\section*{Dissociation or methane loss?}

\textbf{Lecturer.} The adduct of trimethylaluminium with tert-butylamine, $\mathrm{Me_3Al\cdot NH_2{}^{t}Bu}$, has two exits in our model:
\begin{equation}
\mathrm{Me_3Al\cdot NH_2{}^{t}Bu}\;\stackrel{k_d}{\longrightarrow}\;\mathrm{Me_3Al}+\mathrm{{}^{t}BuNH_2},
\end{equation}
\begin{equation}
\mathrm{Me_3Al\cdot NH_2{}^{t}Bu}\;\stackrel{k_e}{\longrightarrow}\;\mathrm{Me_2AlNH{}^{t}Bu}+\mathrm{CH_4}.
\end{equation}
Both steps are first order, with $k_i=A_i\,e^{-E_i/(RT)}$, where $i=d$ is dissociation and $i=e$ is elimination. The Arrhenius parameters are assumed:
\begin{itemize}
\item dissociation: $A_d=10^{16}\ \mathrm{s^{-1}}$, $E_d=125\ \mathrm{kJ\,mol^{-1}}$;
\item elimination: $A_e=10^{12}\ \mathrm{s^{-1}}$, $E_e=90\ \mathrm{kJ\,mol^{-1}}$.
\end{itemize}
The gas constant is $R=8.3145\ \mathrm{J\,mol^{-1}\,K^{-1}}$. A parcel of gas starts with $N_0$ adduct molecules and stays at constant temperature for $\tau=0.5\ \mathrm{s}$. The products of either step react no further, and the separated fragments do not recombine.

(a) Find the temperature $T_x$ at which the two rates are equal, and say which channel wins on each side. (b) Find the methane formed per initial adduct molecule at $400\ \mathrm{K}$ and at $520\ \mathrm{K}$.

\textbf{Student.} Part (a) looks like a trick. Elimination has the lower barrier, so it wins at every temperature.

\textbf{Lecturer.} The barrier is half of the rate constant. Both channels start from the same adduct population, so their rates compare as $k_d$ and $k_e$. Divide them:
\begin{equation}
\frac{k_d}{k_e}=\frac{A_d}{A_e}\,\exp\!\left(-\frac{E_d-E_e}{RT}\right).
\label{eq:ratio}
\end{equation}
Set the ratio to 1 and take the logarithm:
\begin{equation}
\ln\frac{A_d}{A_e}=\frac{E_d-E_e}{RT_x}
\quad\Rightarrow\quad
T_x=\frac{E_d-E_e}{R\,\ln(A_d/A_e)}.
\label{eq:tx}
\end{equation}
With $E_d>E_e$ and $A_d>A_e$, this temperature is positive and finite.

\textbf{Student.} Equal rates at one temperature do not tell me who wins above it.

\textbf{Lecturer.} Then differentiate the logarithm of (\ref{eq:ratio}):
\begin{equation}
\frac{d}{dT}\ln\frac{k_d}{k_e}=\frac{E_d-E_e}{RT^2}>0.
\end{equation}
The ratio rises steadily with temperature, so it passes 1 once. Elimination wins below $T_x$, dissociation above it.

\textbf{Student.} And if the two prefactors were equal?

\textbf{Lecturer.} Then (\ref{eq:ratio}) is below 1 at every finite temperature, and your first objection would be right. Here the prefactors differ. Put in the numbers.

\textbf{Student.} The barrier difference is $35\ \mathrm{kJ\,mol^{-1}}$, and $\ln(A_d/A_e)=9.21$. So
\begin{equation}
T_x=\frac{35000\ \mathrm{J\,mol^{-1}}}{(8.3145\ \mathrm{J\,mol^{-1}\,K^{-1}})(9.21)}=457\ \mathrm{K}.
\end{equation}

\textbf{Lecturer.} At that temperature each rate constant is $51.8\ \mathrm{s^{-1}}$. Now part (b).

\textbf{Student.} That one is easy. Heating speeds up elimination, so the hotter parcel makes more methane.

\textbf{Lecturer.} Your premise is right, but the conclusion does not follow, because the channels share one supply of adduct. Write its balance:
\begin{equation}
\frac{dN}{dt}=-(k_d+k_e)N
\quad\Rightarrow\quad
N(t)=N_0\,e^{-(k_d+k_e)t}.
\end{equation}
Each elimination releases one methane molecule, so the methane per initial adduct molecule is
\begin{equation}
Y=\frac{1}{N_0}\int_0^{\tau}k_e N\,dt
=\frac{k_e}{k_d+k_e}\left[1-e^{-(k_d+k_e)\tau}\right].
\label{eq:yield}
\end{equation}
The first factor is the share of reacted adduct that loses methane. The bracket is the fraction that has reacted.

\textbf{Student.} At $400\ \mathrm{K}$ I get
\begin{equation}
k_d=0.475\ \mathrm{s^{-1}},\qquad k_e=1.77\ \mathrm{s^{-1}},
\end{equation}
and therefore
\begin{equation}
Y=(0.788)\left[1-e^{-1.12}\right]=0.531.
\end{equation}
At $520\ \mathrm{K}$,
\begin{equation}
k_d=2780\ \mathrm{s^{-1}},\qquad k_e=911\ \mathrm{s^{-1}},
\end{equation}
\begin{equation}
Y=(0.247)\left[1-e^{-1840}\right]=0.247.
\end{equation}
The hotter parcel makes less methane, although its $k_e$ is larger. Where did the methane go?

\textbf{Lecturer.} Its adduct fell apart first. Between the two temperatures $k_e$ grows by a factor of $515$, while $k_d$ grows by a factor of $5850$. The share that loses methane drops from $0.788$ to $0.247$, and this outweighs the more complete reaction.

\textbf{Student.} So could I read the methane yield straight from $T_x$?

\textbf{Lecturer.} You can read the share. Insert (\ref{eq:tx}) into (\ref{eq:ratio}):
\begin{equation}
\frac{k_e}{k_d+k_e}=\frac{1}{1+\exp\!\left[\dfrac{E_d-E_e}{R}\left(\dfrac{1}{T_x}-\dfrac{1}{T}\right)\right]}.
\end{equation}
It equals one half at $T_x$. The yield also needs the bracket in (\ref{eq:yield}), which contains the sum of the rate constants and the residence time.

The plot below shows the yield and its two factors against temperature, for the assumed Arrhenius parameters and $\tau=0.5\ \mathrm{s}$. On the cold side the yield is held down by the fraction that has reacted; on the hot side it follows the falling share. Its maximum lies between these two limits, below $T_x$.

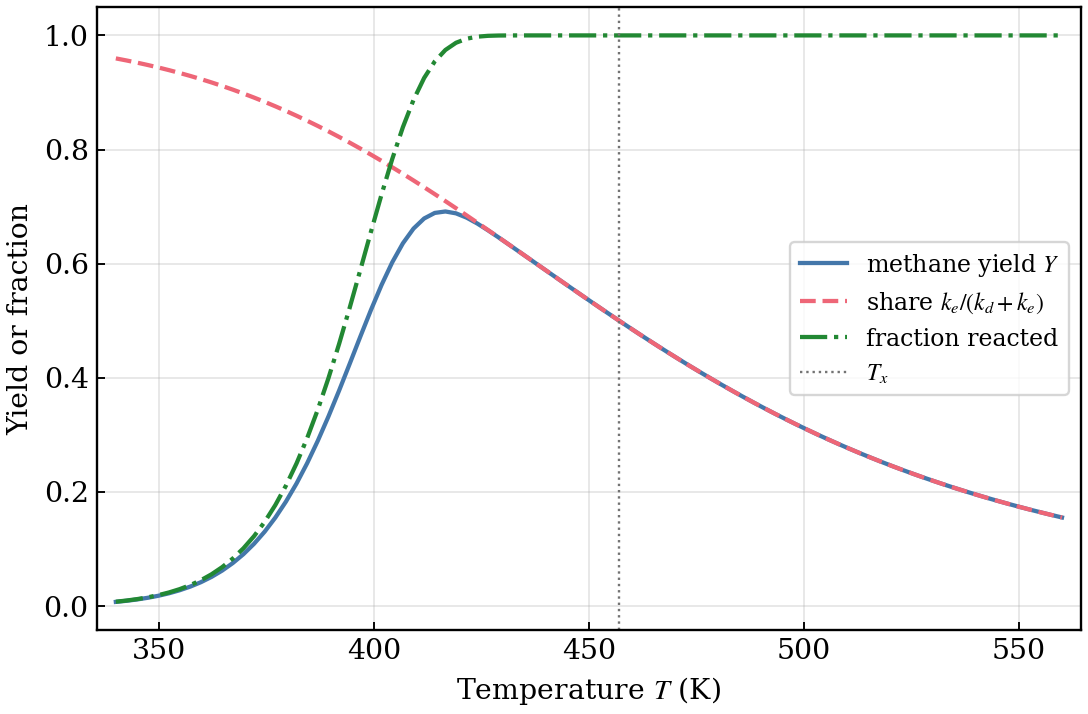

\textbf{Student.} Then my answers for this model are: (a) $T_x=457\ \mathrm{K}$, with elimination ahead below and dissociation ahead above; (b) $0.531$ methane molecules per initial adduct molecule at $400\ \mathrm{K}$ and $0.247$ at $520\ \mathrm{K}$.